Settling of a resistive CCD gate: limits and scaling

Summary

A uniform gate line with total resistance R and total capacitance C, stepped by ideal drivers, has the slowest time constant

  4RC/π²  when driven from one end,
  RC/π²   when driven from both ends.

Double-ended drive is then four times faster. With a resistance Rd in each driver the gain lies between four and two. This page derives both limits, their leading corrections and the crossovers, and applies them to a metal-strapped gate with 0.1 ohm per square.

1. Model and conventions

The line has length L and width w. Its resistance and capacitance are spread evenly along x, the capacitance is constant and leads to a plane at fixed potential, and inductance is left out. The potential is uniform across the width. The sheet resistance R□ is that of gate and strap together, referred to the full width w. With capacitance per area c_A,

  R = R□ L/w,  C = c_A L w,  RC = R□ c_A L².

The width cancels in RC.

At t = 0 the driver steps from 0 to V₀ behind a series resistance Rd. In double-ended drive each end has its own driver with the same Rd and the same step. "Time constant" means the time in which a mode falls by a factor e. The slowest one is called τ₁ for one driven end and τ₂ for two.

Ohm's law and charge conservation along the line give

  (RC/L²) ∂V/∂t = ∂²V/∂x².

2. Dimensional analysis

The equation is linear, so V₀ sets the scale of the voltage and drops out of every time constant. What remains is τ, R, C and Rd, built from two independent units, the ohm and the second. Four quantities and two units leave two dimensionless groups:

  τ/(RC) = f(ρ),  ρ = Rd/R = Rd w/(R□ L).

If settling to a relative error ε is asked for, ε joins as a third group: t_ε/(RC) = g(ρ, ε).

Capacitance per area is absent from ρ. At fixed ρ every time is therefore proportional to c_A, and c_A has no crossover. Length, width, sheet resistance and driver resistance act through ρ as well.

3. The slowest mode

Use u = x/L, θ = t/(RC) and the relative error e = 1 − V/V₀. Then

  ∂e/∂θ = ∂²e/∂u²,  e = 1 at θ = 0.

One driven end, at u = 0: the current through Rd equals the current entering the line, so e = ρ ∂e/∂u there. No current leaves the far end, so ∂e/∂u = 0 at u = 1. The modes are

  cos[q(1 − u)] exp(−q²θ),  with q tan q = 1/ρ.

The lowest root q(ρ) lies between 0 and π/2, and

  τ₁ = RC/q(ρ)².

For ρ → 0 the root tends to π/2, which gives 4RC/π².

Two driven ends: modes even about the midpoint carry no current through it. Each half is a single-ended line with resistance R/2, capacitance C/2 and driver ratio Rd/(R/2) = 2ρ. Hence

  τ₂ = RC/[4 q(2ρ)²].

Odd modes vanish at the midpoint. In the half line they obey sin q + 2ρ q cos q = 0, which has no root in 0 < q ≤ π/2, since the left side is positive there. They decay faster than the slowest even mode. For ρ → 0, τ₂ = RC/π².

4. Small and large driver resistance

Small ρ. Put q = π/2 − δ. The root condition becomes tan δ = ρ(π/2 − δ). Since tan δ = δ + O(δ³), this gives q = (π/2)/(1 + ρ) + O(ρ³), and so

  τ₁ = (4RC/π²)[1 + 2ρ + ρ² + O(ρ³)],
  τ₂ = (RC/π²)[1 + 4ρ + 4ρ² + O(ρ³)].

The leading corrections are 8RdC/π² and 4RdC/π². Relative to its own limit, the double-ended line is twice as sensitive to the driver.

Large ρ. Now q is small. Expanding the root condition,

  ρ = (cot q)/q = 1/q² − 1/3 − q²/45 − …

With q² ≈ 1/ρ in the last term,

  τ₁ = C(Rd + R/3) + RC/(45ρ) + …,
  τ₂ = C(Rd/2 + R/12) + RC/(360ρ) + …

The line acts as one capacitor charged through Rd, or through two such resistances in parallel. The leading corrections are RC/3 and RC/12.

Bounds for every ρ > 0. The partial-fraction series of the cotangent gives

  1/q² − (cot q)/q = Σ 2/(n²π² − q²),  n = 1, 2, 3, …

The right side rises with q, from 1/3 at q = 0 to 4/π² at q = π/2. Therefore

  C(Rd + R/3) < τ₁ < C(Rd + 4R/π²),
  C(Rd/2 + R/12) < τ₂ < C(Rd/2 + R/π²).

For a quick estimate, take the upper bound: it errs on the slow side.

5. How much the second driver gains

The gain is

  S = τ₁/τ₂ = 4 q(2ρ)²/q(ρ)².

Its two regimes follow from section 4:

  S = 4(1 − 2ρ + …)  for small ρ,
  S = 2[1 + 1/(6ρ) + …]  for large ρ.

S stays between these limits. The root q falls as ρ rises, so S < 4. The product ρq² = q cot q falls with q and hence rises with ρ, so 2ρ q(2ρ)² > ρ q(ρ)², which means S > 2.

The gain equals 3 at ρ = 0.209.

The plot below shows the gain S against ρ, which is the only parameter it depends on. The gain falls steadily from four to two, and most of the fall lies within one decade of ρ on either side of the marked point S = 3.

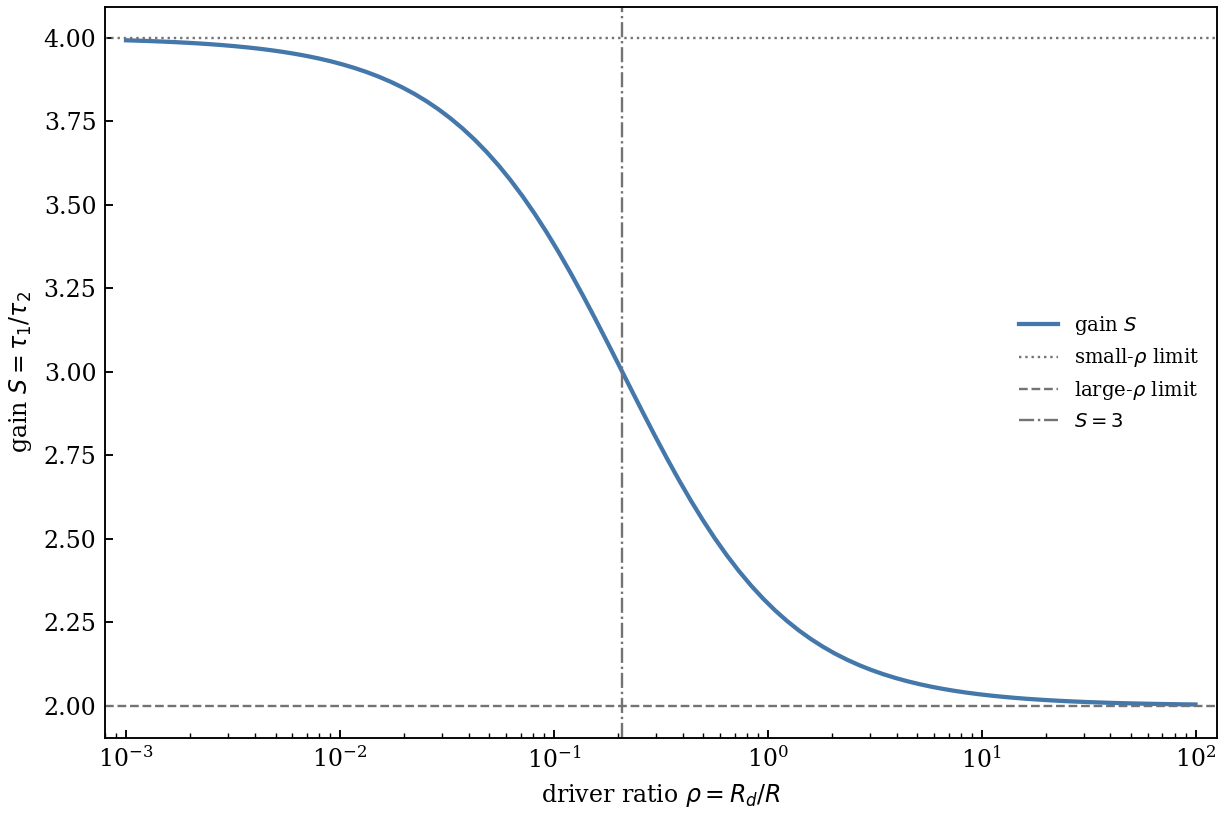

6. Where the crossovers lie

Define a crossover as the point where the two leading forms are equal.

  One end:   RdC = 4RC/π²,  so ρ = 4/π² = 0.405.
  Both ends: RdC/2 = RC/π²,  so ρ = 2/π² = 0.203.

Between these two values the single-ended line is on the resistive side and the double-ended line is on the driver side.

For one driven end the same crossover can be read in each physical parameter, with the others held fixed:

  Length: L* = π²Rd w/(4R□). Well above it τ₁ grows as L², well below it as L.
  Width: w* = 4R□L/(π²Rd). Well below it τ₁ does not depend on w, well above it τ₁ grows as w.
  Sheet resistance: R□* = π²Rd w/(4L). Well above it τ₁ is proportional to R□, well below it τ₁ approaches RdC.
  Driver resistance: Rd* = 4R/π². Well below it τ₁ approaches 4RC/π², well above it τ₁ is proportional to Rd.

7. Small and large tolerance

The time constant sets the settling time once one mode dominates. Take ρ = 0 and one driven end, and look at the far end, u = 1. Expanding the initial error in the modes gives

  e = (4/π)[y − y⁹/3 + y²⁵/5 − …],  y = exp(−t/τ₁).

Small ε. The first term gives y = πε/4. Inserting this in the second term gives the leading correction:

  t_ε = τ₁[ln(4/(πε)) − (πε/4)⁸/3 + …].

ε near 1. Here the response v = 1 − ε is small. The Laplace transform of v at the far end is 1/(s cosh √s), with s conjugate to θ. Expanding in exp(−√s) and inverting each term,

  v = 2 erfc[1/(2√θ)] − 2 erfc[3/(2√θ)] + …

For θ → 0 the first term becomes

  v = 4√(θ/π) exp[−1/(4θ)] (1 − 2θ + …).

The start is thus not a single exponential: the far end lags behind the driver.

Crossover. Both series hold at every θ > 0. Keep one term of each and compare the first terms dropped. They are equal in size at θ = 0.320, where the far-end error is 0.578. Both series alternate with shrinking terms, so either one-term form is off by less than the first term it drops, which at this point is 3.5 × 10⁻⁴ of the step.

With two ideal drivers the midpoint replaces the far end and RC/4 replaces RC. The factor of four then holds for the settling time at any ε, not just for the slowest mode.

With driver resistance the first mode has the far-end amplitude

  A(q) = 4 sin q/(2q + sin 2q),

found by projecting the initial error on that mode. When it dominates, t_ε = τ₁ ln(A/ε). A tends to 4/π for small ρ and to 1 + 1/(6ρ) for large ρ. For two driven ends use τ₂ and q(2ρ), with the error taken at the midpoint.

8. Numbers for the strapped gate

The sheet resistance is 0.1 ohm per square. The rest is a model gate with assumed values: length 30 mm, width 10 µm, insulator thickness 80 nm, relative permittivity 4, and 30 ohm in each driver. The capacitance is taken as that of the insulator, c_A = ε₀ε_r/d. All times below belong to this model.

  c_A = 0.443 fF/µm²
  R = 300 ohm
  C = 133 pF
  RC = 39.8 ns
  ρ = 0.100

Ideal drivers would give 4RC/π² = 16.1 ns and RC/π² = 4.04 ns. With the assumed driver resistance, solving q tan q = 1/ρ gives τ₁ = 19.5 ns, and the same equation with 2ρ gives τ₂ = 5.77 ns. The gain is 3.38.

The small-ρ form through ρ² gives 19.5 ns for τ₁. The upper bound of section 4 gives 20.1 ns.

For a required error of 0.01 of the step, the settling times are 94.4 ns from one end and 27.8 ns from both.

The single-ended crossovers, each with the other parameters kept, are:

  L* = 7.40 mm
  w* = 40.5 µm
  R□* = 0.0247 ohm per square
  Rd* = 122 ohm

The gate lies on the resistive side for both kinds of drive. A better strap shortens τ₁, but by the lower bound it cannot bring τ₁ below RdC = 3.98 ns.

Two shorter gates, also assumed, show the other regimes at the same width, insulator and drivers:

  L (mm) | ρ | τ₁ (ns) | τ₂ (ns) | gain
  3 | 1 | 0.538 | 0.233 | 2.31
  10 | 0.300 | 2.97 | 1.06 | 2.80
  30 | 0.100 | 19.5 | 5.77 | 3.38

The shortest gate is on the driver side for both kinds of drive. The middle one lies between the two crossovers: resistive when driven from one end, driver-limited when driven from both.

9. Using the result

  1. Compute R, C and ρ = Rd/R.
  2. Compare ρ with 2/π² and 4/π² to find the regime.
  3. Estimate τ₁ by C(Rd + 4R/π²) and τ₂ by C(Rd/2 + R/π²). Both are upper bounds.
  4. If the estimate is too slow and ρ is small, reduce R□ or L, or add the second driver for a gain near four.
  5. If ρ is large, reduce Rd or C. The second driver then gains a factor near two.